\section*{What you will derive}

Place $n$-component moments $\mathbf s_i$ in $d$ dimensions and let each pair contribute the energy $-J\,\mathbf s_i\cdot\mathbf s_j/r^{d+\sigma}$, with $J>0$ and $0<\sigma<2$. The model monolayer of this guide has $d=2$ and $\sigma=1$, so its coupling falls as $1/r^3$, equally in all directions. Write $\epsilon=2\sigma-d$. The target is
\begin{equation}
\eta=2-\sigma,\qquad \frac1\nu=\sigma-\frac{n+2}{n+8}\,\epsilon+O(\epsilon^2),\qquad
\gamma=1+\frac{n+2}{n+8}\,\frac{\epsilon}{\sigma}+O(\epsilon^2),
\label{eq:res}
\end{equation}
for small $\epsilon\ge0$, with logarithms added at $\epsilon=0$. A second target is the value $\sigma^*=2-\eta_{\rm SR}$ at which the short-range fixed point changes its stability.

Conventions: the Boltzmann weight is $e^{-H}$, and $\int_q$ means $\int d^dq/(2\pi)^d$. Let $\delta$ measure the distance from criticality on the disordered side. Then the correlation length is $\xi\sim\delta^{-\nu}$, the susceptibility is $\chi\sim\delta^{-\gamma}$, and the critical correlation function is $G(r)\sim r^{-(d-2+\eta)}$.

\subsection*{From the coupling to a kernel}

A modulation of wavevector $q$ costs an energy proportional to
\begin{equation}
\int d^dr\,\frac{1-\cos \mathbf q\cdot\mathbf r}{r^{d+\sigma}} .
\end{equation}

\textbf{Predict:} how does this integral depend on $q$?

Substitute $\mathbf r=\boldsymbol\rho/q$. A factor $q^\sigma$ comes out, and the remaining integral converges at small $\rho$ because $\sigma<2$ and at large $\rho$ because $\sigma>0$. In the monolayer, do the radial integral first. Integration by parts gives $\int_0^\infty(1-\cos kr)\,r^{-2}dr=\pi|k|/2$. With $k=q\cos\theta$, the angular integral of $|\cos\theta|$ equals 4, and the kernel is $2\pi q$. Removing the region inside a lattice spacing subtracts a power series in $q^2$ that starts at order $q^2$, so the $q^\sigma$ term survives.

Scale the field so that the kernel has unit coefficient. The model is
\begin{equation}
H=\frac12\int_q q^\sigma|\boldsymbol\phi_q|^2+\int d^dx\left[\frac r2\,\phi^2+u(\phi^2)^2\right],\qquad u>0 .
\label{eq:H}
\end{equation}

\section*{Route 1: integrate out momentum shells}

\subsection*{Step 1: the kernel fixes $\eta$}

Keep momenta below a cutoff $\Lambda$, integrate out the fast modes near it, and rescale lengths by $b>1$.

\textbf{Predict:} can the fast modes change the coefficient of $q^\sigma$?

Use a smooth cutoff whose fast propagator vanishes near zero momentum. Every internal line is then a smooth function of the slow external momentum $q$. By rotation symmetry, each correction to the quadratic term is a series in $q^2$. For $0<\sigma<2$ that series contains no $q^\sigma$ term, at any order in $u$.

Let $c$ be the coefficient of the kernel and let the field scale as $\phi(x)=b^{-\Delta_\phi}\phi'(x/b)$. Since no diagram contributes, counting powers of length gives
\begin{equation}
c'=b^{\,d-\sigma-2\Delta_\phi}\,c .
\label{eq:c}
\end{equation}
A fixed point with finite, non-zero $c$ requires $\Delta_\phi=(d-\sigma)/2$. Critical correlations fall as $r^{-2\Delta_\phi}$, so $d-2+\eta=d-\sigma$, and $\eta=2-\sigma$ to all orders in $u$.

With this $\Delta_\phi$, the coupling $r$ scales with exponent $d-2\Delta_\phi=\sigma$, and $u$ with exponent $d-4\Delta_\phi=2\sigma-d=\epsilon$. The quartic coupling is marginal at $d_c=2\sigma$. A $q^2$ term has exponent $\sigma-2<0$ at the Gaussian fixed point, so it is dropped there.

\subsection*{Step 2: one thin shell}

Give the slow field a uniform value $M$ along one axis. Differentiating the potential twice gives the stiffness of the fast modes.

\textbf{Predict:} is the added stiffness the same for all $n$ components?

No. The second derivative of $u(\phi^2)^2$ is $4u\phi^2\delta_{ij}+8u\phi_i\phi_j$. The component along $M$ gains $12uM^2$, and each of the other $n-1$ components gains $4uM^2$. Gaussian integration over the shell $\Lambda e^{-dl}<q<\Lambda$ adds to the potential the amount
\begin{equation}
\delta V=\frac{K_d\Lambda^d\,dl}{2}\Big[\ln(\Lambda^\sigma+r+12uM^2)+(n-1)\ln(\Lambda^\sigma+r+4uM^2)\Big],
\end{equation}
where $K_d=S_d/(2\pi)^d$ and $S_d$ is the area of the unit sphere. Expand in $M^2$ and compare with $\frac r2M^2+uM^4$:
\begin{equation}
\delta r=\frac{4(n+2)\,u\,K_d\Lambda^d\,dl}{\Lambda^\sigma+r},\qquad
\delta u=-\frac{4(n+8)\,u^2K_d\Lambda^d\,dl}{(\Lambda^\sigma+r)^2}.
\end{equation}
The first number comes from $12+4(n-1)=4(n+2)$, the second from $\frac14[144+16(n-1)]=4(n+8)$.

A sharp shell is used here, while Step 1 used a smooth cutoff. The two fit together at this order. At $d=2\sigma$ both corrections linear in the logarithm contain the bubble integral $\int_q q^{-2\sigma}=K_d\int dq/q$. Its growth per unit of $\ln(1/\Lambda)$ is $K_d$ for any cutoff profile, once the upper and lower edges are well separated, because lowering $\Lambda$ then just shifts the lower edge.

\subsection*{Step 3: flow and fixed point}

Define $R=r/\Lambda^\sigma$ and $g=K_du\Lambda^{-\epsilon}$. Adding the rescaling gives
\begin{equation}
\frac{dR}{dl}=\sigma R+\frac{4(n+2)g}{1+R},\qquad
\frac{dg}{dl}=\epsilon g-\frac{4(n+8)g^2}{(1+R)^2}.
\label{eq:flow}
\end{equation}

\textbf{Predict:} for small $\epsilon>0$, where does $g$ settle, and what sign does $R$ take there?

To first order in $\epsilon$,
\begin{equation}
g^*=\frac{\epsilon}{4(n+8)},\qquad R^*=-\frac{(n+2)\,\epsilon}{(n+8)\,\sigma}.
\end{equation}
Now linearise. The derivative of $dR/dl$ with respect to $R$ is $\sigma-4(n+2)g^*$ to first order. The derivative of $dg/dl$ with respect to $g$ is $-\epsilon$, so $g$ is drawn to $g^*$. One off-diagonal element is of order one and the other is $8(n+8)g^{*2}$, of order $\epsilon^2$. Their product shifts the eigenvalues at order $\epsilon^2$. The growing eigenvalue is therefore
\begin{equation}
y=\sigma-4(n+2)g^*=\sigma-\frac{n+2}{n+8}\,\epsilon+O(\epsilon^2).
\end{equation}
A deviation $\delta$ grows as $\delta\,b^{y}$ and reaches order one at $b\sim\xi$, hence $\nu=1/y$.

\subsection*{Step 4: the susceptibility}

\textbf{Predict:} which power of $b$ multiplies $\chi$ under rescaling?

Since $\chi$ is the space integral of $G$, the power is $d-2\Delta_\phi=\sigma$. So $\chi(\delta)=b^\sigma\chi(b^y\delta)$. Choosing $b=\delta^{-1/y}$ gives
\begin{equation}
\gamma=\frac{\sigma}{y}=1+\frac{n+2}{n+8}\,\frac\epsilon\sigma+O(\epsilon^2).
\end{equation}
All three parts of (\ref{eq:res}) are in place.

\section*{Route 2: merge operators in real space}

Start again from (\ref{eq:H}), but use no momentum shell and no loop integral. The data are now the products of nearby operators at the Gaussian fixed point.

\subsection*{Step 1: the Gaussian correlation function}

At $r=u=0$ the correlation function is the Fourier transform of $q^{-\sigma}$. Write $q^{-\sigma}=\Gamma(\sigma/2)^{-1}\int_0^\infty ds\,s^{\sigma/2-1}e^{-sq^2}$, transform the Gaussian, and integrate over $s$. For $\sigma<d$,
\begin{equation}
G(x)=\frac{A}{|x|^{d-\sigma}},\qquad
A=\frac{\Gamma\big(\frac{d-\sigma}2\big)}{2^\sigma\pi^{d/2}\,\Gamma\big(\frac\sigma2\big)} .
\end{equation}
Set $\phi=\sqrt A\,\psi$. Then $\psi$ has unit correlation amplitude and dimension $\Delta=(d-\sigma)/2$.

Choose two normal-ordered operators, which contain no contractions within themselves:
\begin{equation}
E=\,:\!\psi^2\!:\,,\qquad O=\,:\!(\psi^2)^2\!:\,.
\end{equation}
Their dimensions are $x_E=d-\sigma$ and $x_O=2(d-\sigma)$. The perturbation is $\sum_k g_k a^{x_k-d}\int d^dx\,O_k$, with dimensionless couplings $t$ for $E$ and $v$ for $O$. No two insertions may come closer than $a$.

\subsection*{Step 2: change the minimum distance}

Suppose two nearby operators combine as
\begin{equation}
O_i(x)\,O_j(0)=\sum_k C_{ij}^{\,k}\,|x|^{x_k-x_i-x_j}\,O_k(0)+\dots
\end{equation}

\textbf{Predict:} if $a$ grows to $a(1+dl)$, what becomes of pairs whose distance lies between the old and the new limit?

They are no longer allowed as pairs, so their effect must be carried by a single operator. The second-order term of $e^{-H}$ has the sign $+$ and the factor $\frac12$. The thin shell has volume $S_da^d\,dl$. Its contribution is
\begin{equation}
\frac12S_d\,dl\sum_{ij}g_ig_jC_{ij}^{\,k}\,a^{x_k-d}\int d^dx\,O_k .
\end{equation}
The first-order term carries the sign $-$, so $g_k$ must decrease by $\frac12S_d\,dl\sum C_{ij}^{\,k}g_ig_j$. The explicit power of $a$ adds $(d-x_k)g_k\,dl$. Together,
\begin{equation}
\frac{dg_k}{dl}=(d-x_k)\,g_k-\frac{S_d}2\sum_{ij}C_{ij}^{\,k}g_ig_j+O(g^3).
\label{eq:ope}
\end{equation}

\subsection*{Step 3: count contractions by differentiation}

Wick's theorem says that $m$ contractions between $f(\psi)$ and $h(\psi)$ give
\begin{equation}
\frac1{m!}\,|x|^{-2m\Delta}\,f_{i_1\dots i_m}h_{i_1\dots i_m},
\end{equation}
where indices on $f$ and $h$ denote derivatives and repeated indices are summed. Take $f=(\psi^2)^2$, for which $f_{ij}=4\psi^2\delta_{ij}+8\psi_i\psi_j$.

\textbf{Predict:} how many contractions turn $O\times O$ back into $O$?

Two: eight fields enter and four must remain. The coefficient is
\begin{equation}
\tfrac12f_{ij}f_{ij}=\tfrac12(16n+64+64)(\psi^2)^2=8(n+8)(\psi^2)^2 .
\end{equation}
For $O\times E\to E$ there are again two contractions. With $h=\psi^2$ and $h_{ij}=2\delta_{ij}$, the result is
\begin{equation}
\tfrac12f_{ij}h_{ij}=f_{ii}=4(n+2)\psi^2 .
\end{equation}
This product enters (\ref{eq:ope}) twice, as $OE$ and as $EO$. The remaining products among $E$ and $O$ are found in the same way: $O\times E\to O$ has coefficient 8, $E\times E\to E$ has 4, $O\times O\to E$ has $32(n+2)$, and $E\times E\to O$, with no contraction, has 1.

\subsection*{Step 4: read off the exponents}

The flow equations are
\begin{equation}
\begin{aligned}
\frac{dv}{dl}&=\epsilon v-4(n+8)S_dv^2-8S_dvt-\tfrac12S_dt^2,\\
\frac{dt}{dl}&=\sigma t-4(n+2)S_dvt-2S_dt^2-16(n+2)S_dv^2 .
\end{aligned}
\end{equation}

\textbf{Predict:} which of these terms affect the growing eigenvalue at first order in $\epsilon$?

At the fixed point $S_dv^*=\epsilon/[4(n+8)]$ to first order, so the second equation makes $t^*$ of order $\epsilon^2$. Both off-diagonal derivatives are of order $\epsilon$, and their product acts at order $\epsilon^2$. The diagonal entry remains:
\begin{equation}
y=\sigma-4(n+2)S_dv^*=\sigma-\frac{n+2}{n+8}\,\epsilon+O(\epsilon^2),\qquad \nu=\frac1y .
\end{equation}

For $\eta$, look at what merging can create. Two operators at distance $a$ produce a sum of operators at one point. They never produce the two-point term $\int\!\int\boldsymbol\psi(x)\cdot\boldsymbol\psi(y)/|x-y|^{d+\sigma}$, whose separation is arbitrary. In a region of size $L$ this term has weight $L^{2d-(d+\sigma)-2\Delta_\phi}$, with $\Delta_\phi$ the dimension of the field at the interacting fixed point. Scale invariance with this term present requires a vanishing power. Hence $2\Delta_\phi=d-\sigma$ and $\eta=2-\sigma$.

Integrating the correlation function up to $\xi$ gives $\chi\sim\xi^{d-2\Delta_\phi}=\xi^\sigma$. So $\gamma=\sigma\nu$, and its expansion in $\epsilon$ is the one in (\ref{eq:res}).

\subsection*{Do the two routes share a normalisation?}

The quartic coupling in real space is $v=uA^2a^\epsilon$, so $S_dv$ should play the part of $g=K_du\Lambda^{-\epsilon}$. At $d=2\sigma$ the two gamma functions in $A$ cancel, and $A=(2\pi)^{-d/2}$. Therefore $S_dA^2=S_d/(2\pi)^d=K_d$. The real-space amplitude reproduces the factor that the momentum shell supplied.

\section*{Apply it to the monolayer}

\textbf{Predict:} what is $\epsilon$ for $d=2$ and $\sigma=1$?

It is zero. The monolayer sits at its upper critical dimension. The powers are $\eta=1$, $\nu=1$ and $\gamma=1$, and the quartic coupling is marginal. To leading order the flow gives
\begin{equation}
g(l)=\frac{g_0}{D},\qquad D=1+4(n+8)g_0l .
\end{equation}
A small deviation obeys $d\ln\delta/dl=1-4(n+2)g(l)$, up to terms of order $g^2$ whose integral over $l$ converges. Thus
\begin{equation}
\delta(l)=\delta_0\,e^{l}\,D^{-(n+2)/(n+8)} .
\end{equation}
Stop when $\delta(l)=1$. At that point $\xi\Lambda=e^l$, and the weakly coupled system has a susceptibility of order one, which makes $\chi\propto e^l$. Since $l$ grows as $\ln(1/\delta_0)$,
\begin{equation}
\chi\sim\delta_0^{-1}\left[\ln\frac1{\delta_0}\right]^{(n+2)/(n+8)}\qquad(\delta_0\to0).
\end{equation}
The correlation length carries the same logarithm, in agreement with $\chi\sim\xi^\sigma$ at $\sigma=1$.

\textbf{Predict:} does the local slope $\gamma_{\rm eff}=-d\ln\chi/d\ln\delta_0$ lie above or below 1?

From the leading-order solution, $\gamma_{\rm eff}=1/[1-4(n+2)g(l)]$, which is above 1 for small positive $g$. Take $n=1$ and an assumed starting coupling $g_0=0.01$. At $\xi\Lambda=100$ the slope is 1.047, and at $\xi\Lambda=10000$ it is 1.029. These are values of the model.

$\xi\Lambda$ is varied on a logarithmic axis in the plot of $\gamma_{\rm eff}$, with $n=1$ held fixed and one curve for each of the assumed starting couplings $g_0=0.005$, 0.01 and 0.02. All three slopes stay above 1 and sink towards it slowly. The curves also draw together, so the starting coupling matters less and less as $\xi$ grows.

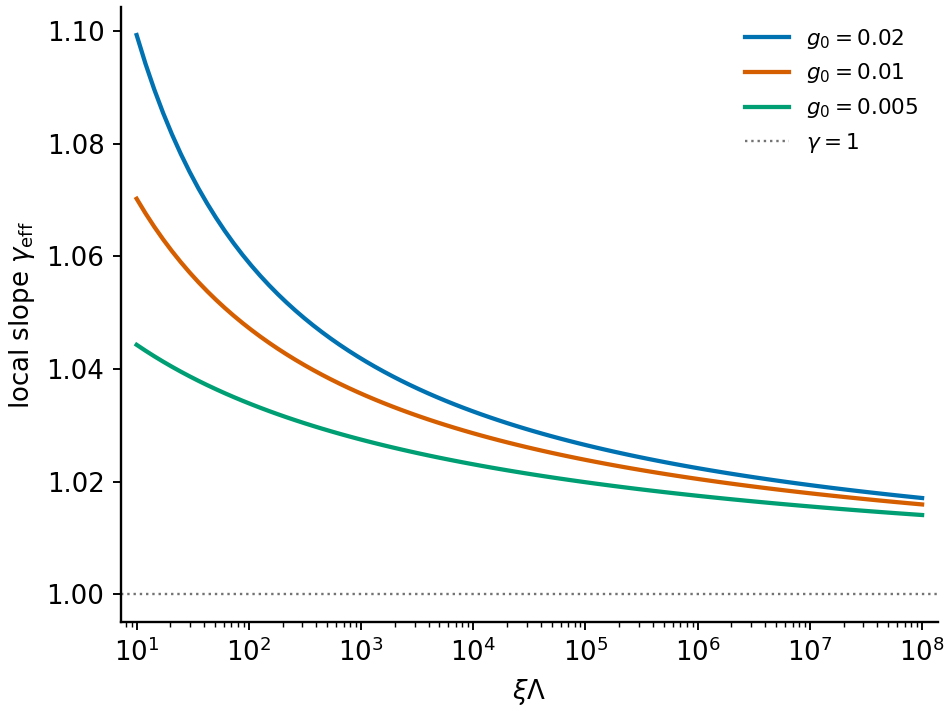

Now weaken the coupling to $1/r^{2+\sigma}$ with $\sigma=1.1$, keeping $d=2$ and $n=1$. Then $\epsilon=0.200$, and the first-order formulas give $1/\nu=1.033$ and $\gamma=1.061$.

\section*{Where the short-range point changes stability}

Suppose a short-range fixed point exists, with field dimension $\Delta_{\rm SR}=(d-2+\eta_{\rm SR})/2$. Add a weak long-range term.

\textbf{Predict:} which earlier equation decides whether it grows?

Equation (\ref{eq:c}) does, since local fluctuations leave the coefficient of $q^\sigma$ unrenormalised here too. Insert $\Delta_{\rm SR}$:
\begin{equation}
c'=b^{\,2-\eta_{\rm SR}-\sigma}\,c .
\end{equation}
The real-space weight $L^{d-\sigma-2\Delta_{\rm SR}}$ of Route 2 has the same exponent. The long-range term grows for $\sigma<\sigma^*=2-\eta_{\rm SR}$ and decays for $\sigma>\sigma^*$. This is Sak's criterion. At $\sigma^*$ the long-range value $2-\sigma$ equals $\eta_{\rm SR}$, so $\eta$ joins continuously.

For $n=1$ and $d=2$, the planar Ising model has $\eta_{\rm SR}=1/4$, which gives $\sigma^*=7/4$. With $\sigma=1$ the long-range term grows with exponent $3/4$, so the short-range point is unstable in the $n=1$ monolayer.

\section*{What each route assumes}

\textbf{Both routes} assume the field model (\ref{eq:H}) with $0<\sigma<2$, rotation symmetry in space and among the $n$ components, and a fixed point with a finite, non-zero long-range kernel. Both expand in small $\epsilon$ at fixed $\sigma$. The result for $\eta$ rests on the locality of generated terms and holds to all orders in $u$. The results for $\nu$ and $\gamma$ are first order in $\epsilon$.

\textbf{Route 1} assumes that momenta can be removed in order, from high to low, and that the terms generated are smooth in the slow momenta. Its numbers come from a uniform background field and the one-loop shell integral. It drops terms of order $g^2$ in $dR/dl$ and $g^3$ in $dg/dl$.

\textbf{Route 2} assumes $\sigma<d$, so that the Gaussian correlation function decays as a power, and that products of nearby operators may be expanded inside the perturbation series. Its numbers come from Wick contractions and the volume of a thin shell in real space. It drops terms of third order in $v$ and $t$, together with irrelevant operators, which feed back into $v$ and $t$ at that order.